OPTIMUM TAPER OF A BUFFER CHAIN WITH SELF-LOADING

The statement under comment: a chain of inverters drives a load F times as large as its own input capacitance, with F > 1. Every stage has the same parasitic delay p ≥ 0, and the number of stages N is treated as a positive real variable. The total delay is then least when each stage drives ρ times its own input capacitance, where

ρ (ln ρ − 1) = p, or ρ = exp(1 + W(p/e)).

Here ln is the natural logarithm, e is its base, and W is the real Lambert function on its principal branch, defined by W(x) exp(W(x)) = x. Delays are counted in units of a time τ that is fixed in comment 1. In this unit the least delay is ρ ln F.

The comments fill in two derivations. The setting is a model buffer made of amorphous-oxide thin-film transistors, with overlap capacitance so large that p = 3.

THE DELAY TO BE MINIMISED

1. "A stage has delay h + p."
Let C_1, ..., C_N be the input capacitances of the N stages, and let C_(N+1) be the load. The effort of stage i is h_i = C_(i+1)/C_i. An inverter has logical effort 1, so this capacitance ratio is the whole stage effort.

Multiply all transistor widths in a stage by w. In the model its currents grow by w, so its effective resistance R_i falls by w, while its input capacitance and its own output capacitance both grow by w. Hence R_i C_i is the same for all stages, and the self-loading capacitance is p C_i with one common p.

Replace the input of each stage by a step at the instant when the preceding output crosses half of its swing. The output then follows an exponential with time constant R_i (p C_i + C_(i+1)), and it reaches half swing after ln 2 time constants. The stage delay is therefore

ln 2 · R_i (p C_i + C_(i+1)) = τ (p + h_i), with τ = ln 2 · R_i C_i.

2. "The efforts multiply to F."
In the product h_1 h_2 ... h_N each intermediate capacitance occurs once above and once below the fraction line. What remains is C_(N+1)/C_1 = F. The problem is to minimise

D = Σ (h_i + p) subject to h_1 h_2 ... h_N = F.

3. "Overlap makes p large."
The gate–drain overlap of the driver transistor loads the input of the stage as well as its output. Count it with the same coupling factor at both nodes, and let it make up a fraction f of C_i. It then contributes f C_i to the output, and the remaining (p − f) C_i must come from elsewhere: from the overlaps of the load transistor and from other output capacitance that scales with width. Since f ≤ 1, the driver overlap alone cannot bring p above 1. For p = 3 the other contributions amount to at least 2 C_i.

4. "One resistance serves both edges."
In an inverter with a load transistor, the resistance for a rising output, R_rise, may differ from that for a falling output, R_fall. Keep the ratio of load width to driver width equal in all stages, so that both resistances scale as 1/w. If the edge at the chain input is reversed, every stage makes the opposite transition. Averaged over the two input edges, stage i thus has the resistance R_i = (R_rise + R_fall)/2. With this R_i in τ, D is the mean of the two propagation delays, and this mean is the quantity minimised below.

FIRST DERIVATION: SIZE THE STAGES, THEN COUNT THEM

5. "For a fixed number of stages, all efforts are equal."
At fixed N the parasitic part of D is Np, which no choice of sizes changes. The free variables are C_2, ..., C_N. Each of them occurs in two terms of the sum,

C_i/C_(i−1) + C_(i+1)/C_i.

The derivative with respect to C_i is 1/C_(i−1) − C_(i+1)/C_i². It vanishes when C_i² = C_(i−1) C_(i+1), which says that h_(i−1) = h_i. Since this holds for every i from 2 to N, all efforts are equal, and their product gives h = F^(1/N). For N = 1 there is no free size, and h = F.

6. "This is the minimum."
A vanishing derivative does not yet distinguish a minimum from a saddle. Write y_i = ln h_i. The constraint becomes linear, Σ y_i = ln F, and the part of the delay that depends on size becomes Σ exp(y_i). Each exponential is strictly convex, so the sum is strictly convex on the plane set by the constraint. A strictly convex function has at most one stationary point, and such a point is its global minimum. The equal efforts are therefore the best sizes for that N.

7. "Now let N be continuous."
With L = ln F, the best delay for N stages is

D(N) = N (exp(L/N) + p).

At integer N this is the delay of a chain that can be drawn. Between the integers it is a smooth curve through those values and describes no chain. The minimum of the curve is therefore a lower bound for the delay of all chains, and a chain attains it if the minimum falls on an integer.

8. "Differentiate."
N occurs as a factor and in the exponent. The product rule gives

D′(N) = exp(L/N) + p − (L/N) exp(L/N).

Set ρ = exp(L/N), the effort of each stage, so that L/N = ln ρ. Then

D′(N) = p − ρ (ln ρ − 1).

The load ratio has dropped out as a separate variable. The condition D′ = 0 reads ρ (ln ρ − 1) = p, so F determines how many stages there are but not their taper.

9. "The zero is unique and is a minimum."
A second differentiation gives

D″(N) = L² exp(L/N)/N³ > 0,

so D′ rises steadily with N. As N → 0 from above, L/N grows without bound and D′ → −∞. As N → ∞, L/N → 0 and D′ → 1 + p, which is positive. Hence D′ has one zero, D falls before it and rises after it, and the zero is the global minimum over N > 0.

10. "Solve with the Lambert function."
Put u = ln ρ − 1, so that ρ = e · exp(u). The condition becomes e · exp(u) · u = p, or

u exp(u) = p/e.

The right side is not negative, so u is not negative. For u ≥ 0 the left side increases from 0 without bound, which leaves one solution, u = W(p/e). Hence ρ = exp(1 + W(p/e)). For p = 0 it gives u = 0 and ρ = e.

11. "The least delay."
The optimum number of stages is N* = L/ln ρ. Insert it:

D(N*) = L (ρ + p)/ln ρ.

The optimum condition can be rearranged as ρ + p = ρ ln ρ. The fraction therefore equals ρ, and D(N*) = ρ ln F.

SECOND DERIVATION: A BOUND FOR EACH STAGE

This route differentiates neither with respect to a size nor with respect to N. It finds a price per unit of ln h that no stage can undercut, and then adds up the stages.

12. "Start from x − 1 ≥ ln x."
For x > 0,

x − 1 − ln x = ∫ from 1 to x of (1 − 1/t) dt.

For x > 1 the integrand is positive inside the interval. For x < 1 it is negative, but the integral runs backwards, so the result is again positive. Equality holds at x = 1 and nowhere else. Set x = h/r with any positive h and r, and multiply by r:

h ≥ r + r ln(h/r), with equality if and only if h = r.

13. "Add the parasitic delay."
Separate the logarithm and add p to both sides:

h + p ≥ r ln h + [p − r (ln r − 1)].

The first term on the right adds up over the chain to r ln F, whatever the individual efforts are. The bracket is a fixed amount per stage, so its total depends on the number of stages. The number r is still free, and it can be chosen to remove that dependence.

14. "Choose r so that the bracket vanishes."
The required value r = ρ obeys ρ (ln ρ − 1) = p. Such a number exists and is unique. For 0 < r < e the product r (ln r − 1) is negative and cannot equal p ≥ 0. At r = e it is zero. For r > e both factors are positive, increasing and continuous, so the product increases from zero without bound and takes each positive value p once. With this choice every stage satisfies

h + p ≥ ρ ln h.

15. "Add up the stages."
For any integer number of stages and any sizes, equal or not,

D = Σ (h_i + p) ≥ ρ Σ ln h_i = ρ ln F.

Equality requires h_i = ρ in every stage. If F is an integer power ρ^N, the chain of N stages with taper ρ reaches the bound and is the fastest of all chains.

16. "For other values of F, continue in N."
First find the best sizes at a given integer N. Use comment 12 with r = F^(1/N) and add up the N stages:

Σ h_i ≥ N r + r ln(F/r^N) = N r,

because r^N = F. Equal efforts are thus the best sizes, and the least delay is N (r + p). Now let N be any positive real number in this expression, with r = F^(1/N). The inequality of comment 14, applied to h = r and multiplied by N, gives

N (r + p) ≥ N ρ ln r = ρ ln F.

Equality holds if and only if r = ρ, which means N = ln F/ln ρ. This is the stated optimum. The substitution u = ln ρ − 1 turns its equation into u exp(u) = p/e, whose solution for p ≥ 0 is u = W(p/e), so that ρ = exp(1 + W(p/e)).

17. "Why the same number is both taper and price."
The bound touches the stage delay h + p at h = r, and the factor in front of ln h is that same r. The best taper ρ is therefore also the delay paid per unit of ln F. With continuous N, a load larger by the factor e costs an additional delay ρτ.

The delay per unit of ln F, (r + p)/ln r in units of τ, is plotted against the common taper r for p = 0, p = 1 and p = 3, with N continuous. Each curve has its minimum where it crosses the straight line on which this delay equals r, so the crossing gives both the best taper and the price. With larger p the minimum moves up along the line.

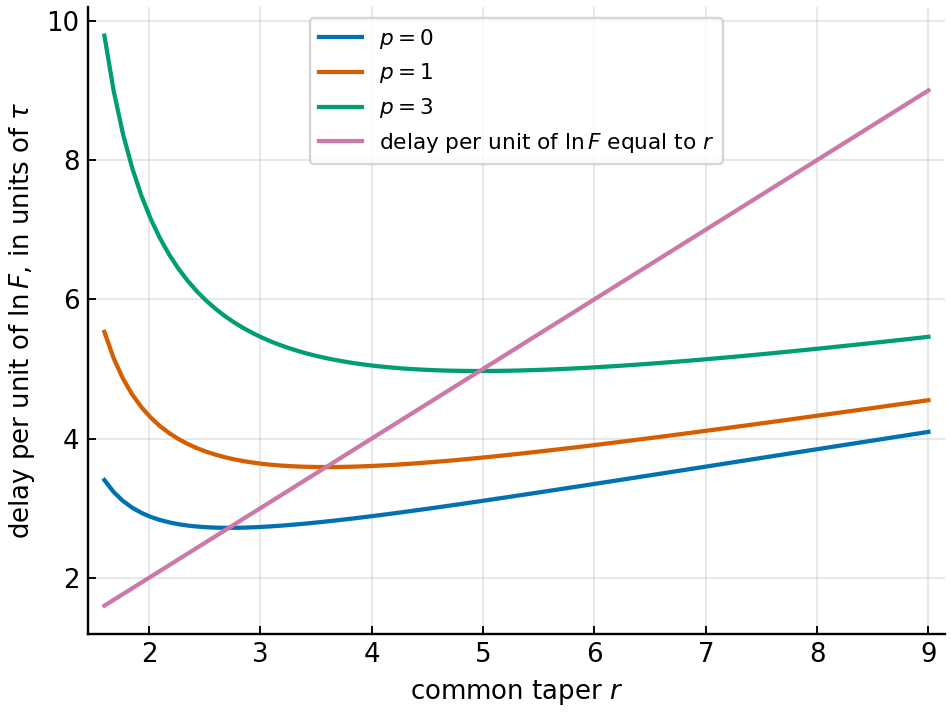

WHAT EACH ROUTE ASSUMES

18. Shared premises.
Both routes take the delay of a stage as τ (h + p), with the same τ and the same p for all stages. Both take F > 1, p ≥ 0, continuously adjustable widths and a chain without branches. Both continue the delay of equally sized chains to real N. Neither takes F to be large or p to be small.

19. Premises of the first route.
It uses derivatives with respect to the sizes and to N. It needs convexity in the logarithms of the efforts to show that the sizing is a minimum, and the sign of D″ to show the same for N. In return it supplies the curvature at the optimum, which comment 24 uses.

20. Premises of the second route.
It uses the inequality x − 1 ≥ ln x and the existence of the root ρ. Continuous N enters for those F that are not integer powers of ρ. The bound D ≥ ρ ln F itself holds for each integer chain with arbitrary sizes and needs no continuation.

21. What a fixed node capacitance changes.
Suppose that each output also carries a capacitance s > 0 that does not scale with width. The stage delay becomes h_i + p + s/C_i. In the first route the stationary condition for C_i changes to

1/C_(i−1) = (C_(i+1) + s)/C_i², or h_(i−1) = h_i + s/C_i,

so the efforts are no longer equal. In the second route the added term is positive, so D > ρ ln F. The bound survives, but no chain attains it.

THE OXIDE BUFFER WITH p = 3

22. "Insert the parasitic delay."
The formula gives these tapers:

p = 0: ρ = 2.72
p = 1: ρ = 3.59
p = 3: ρ = 4.97

The taper grows with p. Differentiating ρ (ln ρ − 1) = p gives ln ρ · dρ/dp = 1, so dρ/dp = 1/ln ρ, which is positive because ρ ≥ e. At p = 3 the slope is 0.624. The reason for the growth is visible in D: each added stage brings another p, so a larger p favours fewer stages with a greater effort each.

23. "Round N to an integer."
Let the load be F = 1000 times the input capacitance. The continuous optimum is N* = 4.31 stages, with a delay of 34.3 in units of τ. The possible chains around it are:

N = 3: h = 10, D = 39.00
N = 4: h = 5.62, D = 34.49
N = 5: h = 3.98, D = 34.91
N = 6: h = 3.16, D = 36.97

Since D(N) falls before N* and rises after it, the best integer is one of the two neighbours of N*. Here it is 4. The same argument applies within the even numbers and within the odd numbers. A buffer that must preserve the logic level takes 4 stages, and one that must invert it takes 5.

The four stages have relative widths 1, 5.62, 31.6 and 178. With an assumed τ of 20 ns the mean propagation delay of this model chain is 690 ns. The chain makes equally many rising and falling transitions for either input edge, and its efforts are equal, so both edges have this same delay.

If 1 < F ≤ ρ, then N* ≤ 1. The curve rises from N = 1 onward, and a single stage is the fastest choice among chains with at least one stage.

24. "How much does a wrong taper cost?"
With continuous N, a chain of taper r has the delay ln F · (r + p)/ln r. Divide by the least delay ρ ln F:

D/D_min = (r + p)/(ρ ln r).

If the taper e, which belongs to p = 0, is used in the oxide buffer, the delay exceeds the minimum by 15.0 percent. The taper that belongs to p = 1 costs 3.72 percent.

Near the optimum, let N = N* (1 + δ). The first derivative vanishes there, and the second derivative from comment 9 gives

N*² D″(N*)/D(N*) = (L² ρ/N*)/(ρ L) = L/N* = ln ρ.

To second order in δ the relative excess is therefore (ln ρ/2) δ². For δ = 1/10 and p = 3 this expression gives 0.802 percent. Evaluating D(N) itself gives 0.695 percent.

25. "Two chains of nearly equal delay can differ in capacitance."
Stage i drives the capacitance p C_i + C_(i+1) = (p + h) C_i. With equal efforts the input capacitances form a geometric series, and the sum over all driven nodes, load included, is

C_total = C_1 (h + p)(F − 1)/(h − 1).

For F = 1000 this is 1863 C_1 with four stages and 2339 C_1 with five. The fifth stage raises the delay by 1.19 percent and the driven capacitance by 25.6 percent. When either polarity is allowed, the four-stage chain is thus better in both respects.